\section{Level-dependent read noise in the regression of a verified level}

\subsection{The regression and its premises}

A programming pulse leaves a resistive memory cell at a true level $X$, taken here to be its conductance at a fixed read voltage, and the verify step returns the reading $Y=X+N$. The level does not change during the read and is treated as a variable on the whole real line. Write
\begin{equation}
g(s;v)=\frac{1}{\sqrt{2\pi v}}\exp\left(-\frac{s^2}{2v}\right)
\end{equation}
for the centred Gaussian density of variance $v$. The premises are that (i) $X$ has the density $g(x-m;P)$, with $m$ and $P$ known; (ii) at a given level the noise $N$ is Gaussian with zero mean; and (iii) the variance of that noise is the same number $Q$ at every level. Premises (ii) and (iii) together make $N$ independent of $X$. This appendix drops (iii), and with it the independence, and keeps the other two.

Put $d=y-m$ and $S=P+Q$. By Bayes' theorem, the density of $X$ after a reading $y$ is proportional to $g(x-m;P)\,g(y-x;Q)$. The two exponents combine through
\begin{equation}
\frac{(x-m)^2}{P}+\frac{(y-x)^2}{Q}=\frac{(x-M_0)^2}{V_0}+\frac{d^2}{S},
\label{eq:square}
\end{equation}
where
\begin{equation}
M_0=m+\frac{P}{P+Q}\,(y-m),\qquad V_0=\frac{PQ}{P+Q}.
\label{eq:base}
\end{equation}
The last term of Eq.~\eqref{eq:square} does not contain $x$ and cancels on normalisation. The true level is therefore Gaussian with mean $M_0$ and residual variance $V_0$. The estimate is displaced from the reading towards $m$ by the regression shift $M_0-y=-Qd/S$, and the residual variance is the same for every reading.

\subsection{Where independence enters}

Let the noise have variance $q(x)$ at level $x$. The likelihood of the reading is then $\ell=g(y-x;q(x))$, so that
\begin{equation}
\ln\ell=-\frac{(y-x)^2}{2q(x)}-\frac12\ln\left[2\pi q(x)\right].
\label{eq:like}
\end{equation}
Premise (iii) was used twice in reaching Eq.~\eqref{eq:base}. It made the first term of Eq.~\eqref{eq:like} quadratic in $x$, so that the square could be completed, and it made the second term a constant, which cancelled. When $q$ varies, both terms change the weight given to each candidate level.

In place of (iii) take
\begin{equation}
q(x)=Q\,e^{\kappa(x-m)}.
\label{eq:model}
\end{equation}
This model keeps the constant and linear terms of $\ln q$ about $m$ and is positive at every level. From here on $Q$ is the noise variance at the mean programmed level, and $\kappa$, an inverse conductance of either sign, is its logarithmic slope. The mean and variance of $X$ after a reading $y$ are denoted by $M$ and $V$; they reduce to $M_0$ and $V_0$ at $\kappa=0$.

The noise still has zero mean at each level, so it remains uncorrelated with $X$ although it is no longer independent of it. Hence $\mathrm{Cov}(X,Y)=P$ and $\mathrm{Var}\,Y=P+\bar Q$, with
\begin{equation}
\bar Q=\int q(x)\,g(x-m;P)\,dx=Q\,e^{\kappa^2P/2}.
\end{equation}
The straight line in $y$ that estimates $X$ with least mean square error passes through $(m,m)$ with slope $\mathrm{Cov}(X,Y)/\mathrm{Var}\,Y$. It is thus $M_0$ with $\bar Q$ in place of $Q$. Since $\bar Q-Q$ is of second order in $\kappa$, this line is unchanged at first order, and a first-order correction to the conditional mean has to be nonlinear in the reading.

\subsection{The first correction}

Inserting Eq.~\eqref{eq:model} in Eq.~\eqref{eq:like} and differentiating with respect to $\kappa$ at $\kappa=0$ gives
\begin{equation}
\ell=g(y-x;Q)\left[1+\kappa w+O(\kappa^2)\right],\qquad
w=\frac{x-m}{2}\left[\frac{(y-x)^2}{Q}-1\right].
\label{eq:w}
\end{equation}
The two terms in the bracket of $w$ come from the two terms of Eq.~\eqref{eq:like}. Each derivative of $\ell$ with respect to $\kappa$ is a power of $x-m$, times $q^{-1/2}$, times a bounded function of $(y-x)^2/q$. It grows at most exponentially in $|x-m|$, so the Gaussian density of premise (i) permits expansion under the integral sign.

Let $\langle\cdot\rangle$ denote an average over the Gaussian of mean $M_0$ and variance $V_0$. Expanding the numerator and the normalisation in Bayes' theorem gives, for a polynomial $f$,
\begin{equation}
\mathrm{E}[f(X)\mid y]=\langle f\rangle+\kappa\left(\langle fw\rangle-\langle f\rangle\langle w\rangle\right)+O(\kappa^2).
\label{eq:pert}
\end{equation}
Put $u=x-M_0$, $a=Pd/S$ and $b=Qd/S$, so that $x-m=a+u$ and $y-x=b-u$. Then $w$ is a cubic in $u$,
\begin{equation}
w=\frac12\left(A_0+A_1u+A_2u^2+A_3u^3\right),
\end{equation}
with coefficients
\begin{equation}
\begin{aligned}
A_0&=a\left(\frac{b^2}{Q}-1\right), & A_1&=\frac{b^2-2ab}{Q}-1,\\
A_2&=\frac{a-2b}{Q}, & A_3&=\frac1Q .
\end{aligned}
\end{equation}
The odd moments of $u$ vanish, and the even ones needed are $\langle u^2\rangle=V_0$, $\langle u^4\rangle=3V_0^2$ and $\langle u^6\rangle=15V_0^3$. Apply Eq.~\eqref{eq:pert} to $u$, $u^2$ and $u^3$, and discard products of first-order quantities when forming central moments. The first-order changes $\Delta M$ of the mean and $\Delta V$ of the variance, and the first-order third cumulant $C$, are
\begin{equation}
\begin{aligned}
\Delta M&=\kappa\langle uw\rangle=\frac{\kappa V_0}{2}\left(A_1+3A_3V_0\right),\\
\Delta V&=\kappa\langle(u^2-V_0)w\rangle=\kappa A_2V_0^2,\\
C&=\kappa\langle(u^3-3V_0u)w\rangle=3\kappa A_3V_0^3 .
\end{aligned}
\end{equation}
In the first line, $(b^2-2ab)/Q=-(2P-Q)d^2/S^2$ and $3V_0/Q-1=(2P-Q)/S$ share a factor. In the second, $A_2=(P-2Q)d/(QS)$. The results are
\begin{equation}
\Delta M=\kappa\,\frac{PQ\,(2P-Q)}{2S^2}\left(1-\frac{d^2}{S}\right),
\label{eq:dM}
\end{equation}
\begin{equation}
\Delta V=\kappa\,\frac{P^2Q\,(P-2Q)}{S^3}\,d,\qquad
C=3\kappa\,\frac{P^3Q^2}{S^3}.
\label{eq:dV}
\end{equation}
They hold under premises (i) and (ii) and Eq.~\eqref{eq:model}, at a fixed reading and for any ratio $Q/P$, with remainders of order $\kappa^2$.

The conditional mean thus acquires a curvature. For $\kappa>0$ and $Q<2P$ it is raised for readings with $d^2<S$ and lowered for those with $d^2>S$. The residual variance acquires a linear dependence on the reading, and the distribution of the true level becomes skewed. At $\kappa=0$ the deviation $d$ is Gaussian with variance $S$, and under that distribution $1-d^2/S$ is orthogonal to both $1$ and $d$, in agreement with the invariance of the best straight line.

The error $X-M$ is orthogonal to every function of the reading, so using $M_0$ in place of $M$ raises the mean square error by $\mathrm{E}[(M-M_0)^2]$. At leading order this is the Gaussian average of $\Delta M^2$, in which $(1-d^2/S)^2$ averages to $1-2+3=2$. Let $\eta$ be this excess divided by $V_0$, and let $\rho$ be the root mean square of $\Delta M$ divided by that of the regression shift, which is $Q/\sqrt S$. Then
\begin{equation}
\eta=\frac{\kappa^2PQ\,(2P-Q)^2}{2S^3},\qquad
\rho^2=\frac{\kappa^2P^2(2P-Q)^2}{2S^3}.
\label{eq:eta}
\end{equation}

\subsection{Read noise far below the programming spread}

Measure the reading in units of the programming spread, $t=d/\sqrt P$. At fixed $t$ and to leading order in $Q/P$, Eqs.~\eqref{eq:dM}--\eqref{eq:eta} become
\begin{equation}
\frac{\Delta M}{\sqrt{V_0}}\simeq\kappa\sqrt Q\,(1-t^2),\qquad
\frac{C}{V_0^{3/2}}\simeq3\kappa\sqrt Q,\qquad
\eta\simeq2\kappa^2Q,
\label{eq:smallQ}
\end{equation}
and
\begin{equation}
\frac{\Delta V}{V_0}\simeq\kappa\sqrt P\,t,\qquad
\rho\simeq\sqrt2\,|\kappa|\sqrt P .
\label{eq:smallP}
\end{equation}
Two dimensionless numbers appear: $\kappa\sqrt Q$ is the change of $\ln q$ across one standard deviation of the noise, and $\kappa\sqrt P$ is its change across one standard deviation of the programmed level. The quantities in Eq.~\eqref{eq:smallQ} depend on the first and vanish as the read noise is reduced. Those in Eq.~\eqref{eq:smallP} depend on the second and stay finite. A quieter read therefore does not remove the relative error of the residual variance, nor that of the regression shift, because each correction is of the same order in $Q$ as the term it corrects.

The terms of higher order in $\kappa$ follow in this limit from Laplace's method, applied at fixed $\kappa$ and $y$. Put $x=y+\sigma z$ with $\sigma^2=q(y)$, so that $q(x)=\sigma^2e^{\kappa\sigma z}$. Apart from terms free of $z$, the logarithm of the conditional density is
\begin{equation}
\begin{aligned}
&-\frac{(d+\sigma z)^2-d^2}{2P}-\frac{\kappa\sigma z}{2}-\frac{z^2}{2}e^{-\kappa\sigma z}\\
&\qquad=-\frac{z^2}{2}+\sigma\left(-\frac{d}{P}\,z-\frac{\kappa}{2}\,z+\frac{\kappa}{2}\,z^3\right)+O(\sigma^2).
\end{aligned}
\end{equation}
The left side is unchanged when $\sigma$ and $z$ both change sign, so the expansion of the mean of $z$ is odd in $\sigma$ and that of its variance is even. The moments of the standard Gaussian give a mean $\sigma(-d/P-\kappa/2+3\kappa/2)+O(\sigma^3)$ and a variance $1+O(\sigma^2)$. The contribution $-\kappa/2$ comes from the logarithmic term of Eq.~\eqref{eq:like}, which favours quieter levels. The contribution $3\kappa/2$ comes from its first term, which penalises a given error less at noisier levels. Returning to $x$,
\begin{equation}
M-y=-\frac{q(y)}{P}\left(y-m-\kappa P\right)+O(Q^2),\qquad
V=q(y)+O(Q^2).
\label{eq:laplace}
\end{equation}
At leading order in the noise, Eq.~\eqref{eq:base} is therefore repaired by two replacements in the shift $-Qd/P$ and the variance $Q$. The noise variance is evaluated at the reading, and the centre towards which readings regress moves from $m$ to $m+\kappa P$.

Expanding Eq.~\eqref{eq:laplace} in $\kappa$ reproduces the first-order mean and variance of Eqs.~\eqref{eq:smallQ} and \eqref{eq:smallP}, and gives the second-order terms
\begin{equation}
\Delta_2M=\kappa^2Q\sqrt P\left(t-\frac{t^3}{2}\right),\qquad
\Delta_2V=\frac12\kappa^2PQ\,t^2 .
\label{eq:second}
\end{equation}
This expansion truncates the factor $e^{\kappa d}$ in $q(y)$, which Eq.~\eqref{eq:laplace} keeps in full.

\subsection{Size in a model of the HfO$_2$ low-resistance state}

Represent the low-resistance state of an HfO$_2$ cell by an assumed mean conductance $m=100\,\mu\mathrm{S}$, an assumed programming spread $\sqrt P=10\,\mu\mathrm{S}$ and an assumed read noise $\sqrt Q=1\,\mu\mathrm{S}$. For the slope take $\kappa=n/m$ with an assumed $n=2$. This is the logarithmic slope at $m$ of a variance proportional to $x^n$, so the chosen value describes noise whose amplitude is locally proportional to the conductance. The numbers below belong to this model and are not measured properties of the oxide.

The expansion parameters are $Q/P=0.01$, $\kappa\sqrt Q=0.02$ and $\kappa\sqrt P=0.2$. Equation~\eqref{eq:base} moves a reading towards $m$ by 0.99\% of its deviation and assigns it a residual standard deviation of $0.995\,\mu\mathrm{S}$. Table~\ref{tab:size} compares the first-order corrections with moments obtained by numerical quadrature of the normalised product $g(x-m;P)\,g(y-x;q(x))$.

Expanding the likelihood to first order in $\kappa$ gave a correction to the mean that is a parabola in the reading, Eq.~\eqref{eq:dM}, with zeros at $d^2=S$. The figure plots it against $t$ together with $M-M_0$ from quadrature and from Eq.~\eqref{eq:laplace}, for $\sqrt P=10\,\mu\mathrm{S}$, $\sqrt Q=1\,\mu\mathrm{S}$ and $\kappa\sqrt P=0.2$. The quadrature result follows the parabola near $t=0$ but lies above it at the lowest readings and below it at the highest, an asymmetry that Eq.~\eqref{eq:laplace} captures because it keeps the higher orders in $\kappa$.

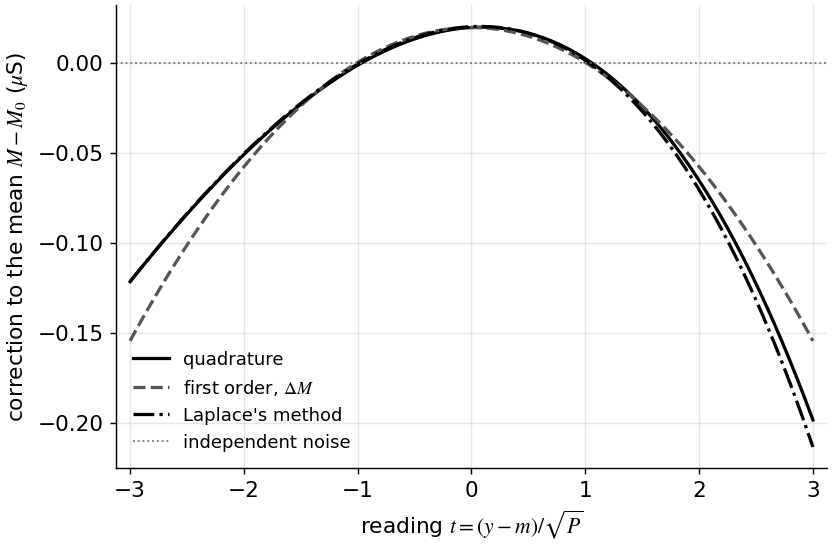

\begin{table}[ht]
\centering
\caption{Regression shift and its corrections for the model parameters. $\Delta M$ and $\Delta V$ are from Eqs.~\eqref{eq:dM} and \eqref{eq:dV}; $M$ and $V$ are from quadrature. Readings and shifts are in $\mu\mathrm{S}$, variances in $(\mu\mathrm{S})^2$.}
\label{tab:size}
\begin{tabular}{rrrrrrr}
\hline
$t$ & $y$ & $M_0-y$ & $\Delta M$ & $M-M_0$ & $\Delta V$ & $V-V_0$\\
\hline
$-2$ & $80$ & $0.1980$ & $-0.0578$ & $-0.0510$ & $-0.380$ & $-0.318$\\
$-1$ & $90$ & $0.0990$ & $0.0002$ & $-0.0014$ & $-0.190$ & $-0.173$\\
$0$ & $100$ & $0$ & $0.0195$ & $0.0195$ & $0$ & $0.002$\\
$1$ & $110$ & $-0.0990$ & $0.0002$ & $0.0023$ & $0.190$ & $0.210$\\
$2$ & $120$ & $-0.1980$ & $-0.0578$ & $-0.0654$ & $0.380$ & $0.458$\\
\hline
\end{tabular}
\end{table}

At $t=-2$ and $t=2$ the quadrature means differ from first order by $0.0068$ and $-0.0076\,\mu\mathrm{S}$, for which Eq.~\eqref{eq:second} gives $0.0080$ and $-0.0080\,\mu\mathrm{S}$. The variances differ from first order by $0.062$ and $0.078\,(\mu\mathrm{S})^2$, against $\Delta_2V=0.080\,(\mu\mathrm{S})^2$ at both readings. Over the five readings, the largest relative deviation of Eq.~\eqref{eq:laplace} from quadrature is 2.4\% for $M-y$ and 3.0\% for $V$. That equation places the centre of regression at $m+\kappa P=102\,\mu\mathrm{S}$.

The correction to the mean is more than a quarter of the regression shift in root mean square, $\rho=0.277$, but it is small compared with the residual uncertainty. No tabulated value of $|M-M_0|$ exceeds a tenth of $\sqrt{V_0}$, and by Eq.~\eqref{eq:eta} the use of $M_0$ raises the mean square error by 0.077\%. The first-order skewness is $C/V_0^{3/2}=0.059$.

At $t=\pm2$ the first-order change of the residual variance is $\pm 38\%$, and quadrature gives residual standard deviations of $0.82\,\mu\mathrm{S}$ at $t=-2$ and $1.20\,\mu\mathrm{S}$ at $t=2$. Consider a verify rule that takes $M_0-3\sqrt{V_0}$ as a lower bound on the true level. Under independence this bound fails with probability 0.135\% at every reading. With the level-dependent noise of the model, quadrature gives 0.012\% at $t=-2$ and 0.646\% at $t=2$. Equation~\eqref{eq:base} thus overstates the risk of failure at the low reading, where the cell is quieter than at $m$, and understates it at the high reading, where the cell is noisier.